# Dissociated fraction in a full row of interacting water

## Model and result

Each fivefold Sn site in a row on SnO$_2$(110) holds one water molecule. The molecule is either molecular (M) or dissociated (D). In state D a hydroxyl stays on the Sn site, and the proton sits on a bridging oxygen assigned to that site. The row is full, so no site is empty. Different rows do not interact, and within a row only nearest neighbours do.

Let $D$ be the free energy needed per molecule to turn an all-M row into an all-D row. Let $w$ be the free energy of one unlike pair (M next to D), relative to the mean of the two like pairs. Both may have either sign. At temperature $T$ the equilibrium fraction of dissociated molecules in a long row is

$$
x=\frac12\left[1-\frac{s}{\sqrt{s^2+e^{-2w/k_BT}}}\right],\qquad s=\sinh\frac{D}{2k_BT}.
$$

The derivations use the abbreviations

$$
\eta=\frac{D}{2k_BT},\qquad s=\sinh\eta,\qquad b=e^{-w/k_BT},\qquad R=\sqrt{s^2+b^2}.
$$

### Why two parameters suffice

Suppose the site free energies are $e_M$ and $e_D$, and the pair free energies are $V_{MM}$, $V_{DD}$ and $V_{MD}$. Close the row into a ring of $N\ge 3$ sites, with $n$ dissociated molecules and $U$ unlike pairs. Every site belongs to two pairs. Counting the pair ends on D sites gives $2N_{DD}+U=2n$, and counting those on M sites gives $2N_{MM}+U=2(N-n)$. Therefore $N_{DD}=n-U/2$ and $N_{MM}=N-n-U/2$, and the total free energy is

$$
E=N(e_M+V_{MM})+nD+Uw,
$$

with

$$
D=e_D-e_M+V_{DD}-V_{MM},\qquad w=V_{MD}-\tfrac12(V_{MM}+V_{DD}).
$$

The first term of $E$ is the same for every arrangement and drops out of $x$. The definition of $D$ contains the change of the like-pair interactions. Dissociating a single molecule in an otherwise molecular row creates two unlike pairs, so it costs $D+2w$, not $D$.

## Derivation 1: transfer matrix

**Step 1. Write the weight as a product over pairs.** Give half of each site's cost $D$ to each of its two pairs. The Boltzmann factor of a pair is then

- $1$ for MM,
- $b\,e^{-\eta}$ for MD or DM,
- $e^{-2\eta}$ for DD.

Taking out a common factor $e^{-\eta}$ leaves the matrix

$$
\mathbf M=\begin{pmatrix} e^{\eta} & b\\ b & e^{-\eta}\end{pmatrix}.
$$

Multiplying the pair factors around the ring and summing over the two states of each site is a matrix product followed by a trace:

$$
Z_N=e^{-N\eta}\,\mathrm{tr}\,\mathbf M^N=e^{-N\eta}\left(\lambda_+^N+\lambda_-^N\right).
$$

**Step 2. Find the eigenvalues.** The trace of $\mathbf M$ is $2\cosh\eta$ and its determinant is $1-b^2$. Hence

$$
\lambda_\pm=\cosh\eta\pm\sqrt{\cosh^2\eta-1+b^2}=\cosh\eta\pm R .
$$

**Step 3. Obtain the fraction by differentiation.** The weight of an arrangement contains $e^{-2n\eta}$. Differentiating $\ln Z_N$ with respect to $\eta$ at fixed $b$ therefore gives $-2\langle n\rangle$, and

$$
x_N=\frac{\langle n\rangle}{N}=\frac12\left[1-\frac1N\frac{\partial}{\partial\eta}\ln\left(\lambda_+^N+\lambda_-^N\right)\right].
$$

Since $\partial R/\partial\eta=s\cosh\eta/R$,

$$
\frac{\partial\lambda_\pm}{\partial\eta}=s\pm\frac{s\cosh\eta}{R}=\pm\frac{s}{R}\,\lambda_\pm .
$$

Inserting this, and writing $\rho=\lambda_-/\lambda_+$, gives the fraction for a ring of any size $N\ge3$:

$$
x_N=\frac12\left[1-\frac sR\,\frac{1-\rho^N}{1+\rho^N}\right].
$$

**Step 4. Let the row become long.** The difference $\lambda_+-\lambda_-=2R$ and the sum $\lambda_++\lambda_-=2\cosh\eta$ are both positive, so $|\rho|<1$. Thus $\rho^N\to0$ as $N\to\infty$, and

$$
x=\frac12\left[1-\frac sR\right],
$$

which is the stated result.

## Derivation 2: counting runs

This route uses no matrix and no derivative of a partition function. It counts arrangements and finds the most probable composition and number of boundaries.

**Step 1. Count the arrangements.** A ring that contains both states consists of alternating runs of D and M. Let there be $m$ runs of each kind, so that $U=2m$. The $n$ dissociated molecules can be divided into $m$ ordered, non-empty runs in $\binom{n-1}{m-1}$ ways, and the $N-n$ molecular ones in $\binom{N-n-1}{m-1}$ ways. Mark one D run and choose its first site in $N$ ways. Each arrangement is then obtained $m$ times, once for each D run that could carry the mark. The number of arrangements is

$$
g(n,m)=\frac Nm\binom{n-1}{m-1}\binom{N-n-1}{m-1}.
$$

Each has the weight $e^{-nD/k_BT}\,e^{-2mw/k_BT}$.

**Step 2. Take the large-row form.** Set $x=n/N$ and $y=m/N$. Stirling's formula gives $\ln g\to N S(x,y)$ to leading order in $N$, with

$$
\begin{aligned}
S={}&x\ln x+(1-x)\ln(1-x)-2y\ln y\\
&-(x-y)\ln(x-y)-(1-x-y)\ln(1-x-y).
\end{aligned}
$$

The logarithm of the total weight per site is

$$
\phi(x,y)=S(x,y)-2\eta x-\frac{2w}{k_BT}\,y .
$$

**Step 3. Set both derivatives to zero.** The derivative with respect to $y$ gives

$$
y^2=b^2\,(x-y)(1-x-y),
$$

and the derivative with respect to $x$ gives

$$
\frac{x\,(1-x-y)}{(1-x)(x-y)}=e^{2\eta}.
$$

**Step 4. Solve the two equations.** Let $P=x-y$ and $Q=1-x-y$. These are the fractions of DD and MM pairs. Define $r=\sqrt{Q/P}$. The first equation becomes $y=b\,rP$, so

$$
x=P+y=P(1+br),\qquad 1-x=Q+y=Pr(r+b).
$$

The second equation then reads

$$
\frac{r(1+br)}{r+b}=e^{2\eta}.
$$

Substitute $r=e^{\eta}t$, clear the denominator and divide by $e^{2\eta}$:

$$
b\,t^2-2s\,t-b=0,\qquad\text{or}\qquad \frac12\left(t-\frac1t\right)=\frac sb .
$$

Since $t$ is positive, write $t=e^{u}$. The equation becomes

$$
\sinh u=\frac sb .
$$

The second stationarity condition also gives $x/(1-x)=e^{2\eta}P/Q=e^{2\eta}/r^2=e^{-2u}$. Therefore

$$
x=\frac1{1+e^{2u}}=\frac12\left(1-\tanh u\right)
=\frac12\left[1-\frac{s/b}{\sqrt{1+s^2/b^2}}\right]
=\frac12\left[1-\frac{s}{\sqrt{s^2+b^2}}\right].
$$

This is the same result.

**Step 5. Show that the stationary point is the maximum.** With $H(z)=-z\ln z-(1-z)\ln(1-z)$, the entropy is

$$
S=x\,H\!\left(\frac yx\right)+(1-x)\,H\!\left(\frac y{1-x}\right).
$$

Each term is concave in $(x,y)$. The first is linear only along lines through $(0,0)$, and the second only along lines through $(1,0)$. At an interior point these two directions differ, so $S$ is strictly concave there, and so is $\phi$. The solution has $P,Q,y>0$ and lies in the interior, so it is the single maximum. There are at most of order $N^2$ pairs $(n,m)$, while the weight of pairs at a fixed distance from the maximum is smaller by a factor exponential in $N$. The mean fraction therefore tends to the $x$ found above.

**By-product: the number of runs.** The condition $P+Q+2y=1$ gives $P=1/(1+2br+r^2)$. With $r=e^{\eta+u}$,

$$
y=\frac{b}{2\cosh(\eta+u)+2b}.
$$

The mean length of a dissociated run is $n/m=x/y$ sites.

## What each route assumes

Both routes assume a full row, two states per site, nearest-neighbour interactions, independent rows and thermal equilibrium. Internal motions may be included in $D$ and $w$ if their contributions add site by site and pair by pair. The two parameters may then depend on temperature, because Derivation 1 varies $D$ at fixed $T$ and $w$, and Derivation 2 keeps all three fixed.

| | Transfer matrix | Counting runs |
|---|---|---|
| Central quantity | Sum over all arrangements | Most probable $n$ and $m$ |
| Use of large $N$ | Last step, to drop $\rho^N$ | Stirling's formula and the maximum |
| Mathematical condition | $\lvert\lambda_-\rvert<\lambda_+$ | Strict concavity of $\phi$ |
| Additional result | $x_N$ for a finite ring | Run density $y$ |

The ring closure does not affect the long-row result. Take an open row with energy $nD+Uw$, where $U$ counts its $N-1$ pairs. Closing it multiplies each weight by either $1$ or $b$. The two values of $\ln Z_N$ therefore differ by at most $|w|/k_BT$, and their difference per site vanishes as $N\to\infty$. Since $\ln Z_N$ is convex in $\eta$ and its limit per site is differentiable, the derivatives, and hence the fractions, also share the same limit.

## Three checks on the formula

- **No interaction.** For $w=0$, $b=1$ and $R=\cosh\eta$. Then $x=1/(1+e^{D/k_BT})$, the two-state result for a single site.
- **No preference.** For $D=0$, $s=0$ and $x=1/2$ for every finite $w$.
- **Response near one half.** Differentiation at $D=0$, with $T$ and $w$ fixed, gives

$$
\left.\frac{\partial x}{\partial D}\right|_{D=0}=-\frac{e^{w/k_BT}}{4k_BT}.
$$

At $D=0$, a positive $w$ strengthens the response to a small change in $D$, and a negative $w$ weakens it.

## Worked example

Take $T=$ 400 K. Assume that complete dissociation of the row gains 20 meV per molecule, so $D=$ −20 meV, and assume $w=$ 30 meV. These two energies are model parameters, so the fractions below belong to the model.

1. The reduced cost is $\eta=$ −0.290, and $s=$ −0.294.
2. The unlike-pair factor is $b=$ 0.419.
3. The dissociated fraction is $x=$ 0.787.

Changing $w$ at the same $D$ and $T$ gives:

| $w$ (meV) | Fraction $x$ | Mean dissociated run (sites) |
|---|---|---|
| −30 | 0.561 | 1.63 |
| 0 | 0.641 | 2.79 |
| +30 | 0.787 | 7.14 |

With $D<0$, the positive $w$ raises the dissociated fraction and lengthens the dissociated runs. The negative $w$ moves the fraction towards one half and shortens the runs.

How does the interaction $w$ change the way the dissociated fraction responds to $D$? The plot shows $x$ against $D$ at $T=$ 400 K for the three values of $w$ in the table, with the $D$ of the example marked. All three curves pass through $x=1/2$ at $D=0$, and the crossing is steepest for the positive $w$ and most gradual for the negative one.

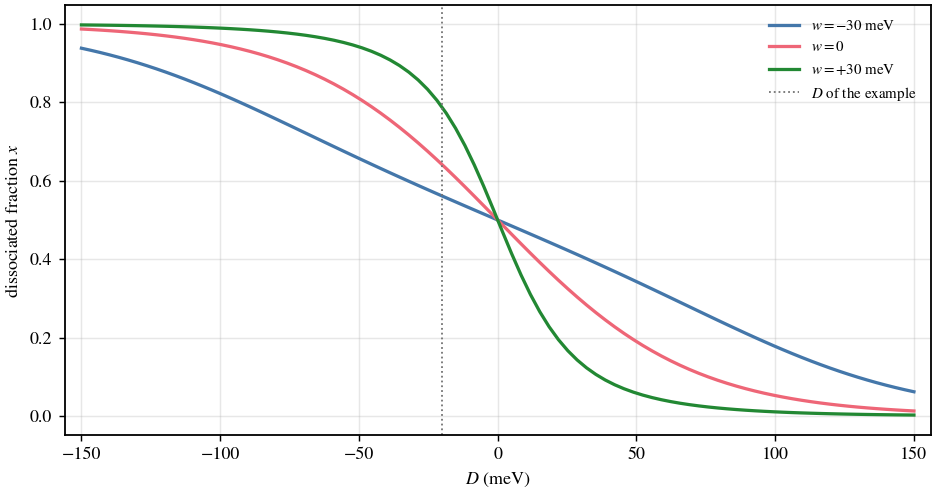

For a ring of 10 sites with the positive $w$, the finite-ring formula gives $|x_N-x|=$ 1.2 × 10⁻⁵.

### From fraction to hydroxyl density

Assume a bulk-terminated (110) surface with the room-temperature lattice constants kept fixed. Its surface cell measures $c$ along the row and $\sqrt2\,a$ across it, and contains one fivefold Sn site. The compiled values are $a=$ 4.73735 Å and $c=$ 3.1864 Å (Hiroi 2015). Each dissociated molecule leaves two hydroxyls, one on Sn and one on the bridging oxygen. Their density is

$$
n_{OH}=\frac{2x}{\sqrt2\,a\,c}.
$$

For the positive $w$ this is 7.38 nm$^{-2}$. The mean dissociated run has the length $cx/y=$ 2.28 nm.

### From a measured fraction to $D$

Since $e^{2u}=(1-x)/x$ and $s=b\sinh u$, the result can be inverted for $0<x<1$:

$$
D=2k_BT\,\operatorname{arsinh}\!\left[e^{-w/k_BT}\,\frac{1-2x}{2\sqrt{x(1-x)}}\right].
$$

Suppose a reading gives $x=$ 0.60 at the same temperature, with the same assumed positive $w$. The formula returns $D=$ −5.89 meV. Setting $w=0$ for the same reading would return −14.0 meV, which overstates the magnitude of $D$ in this model.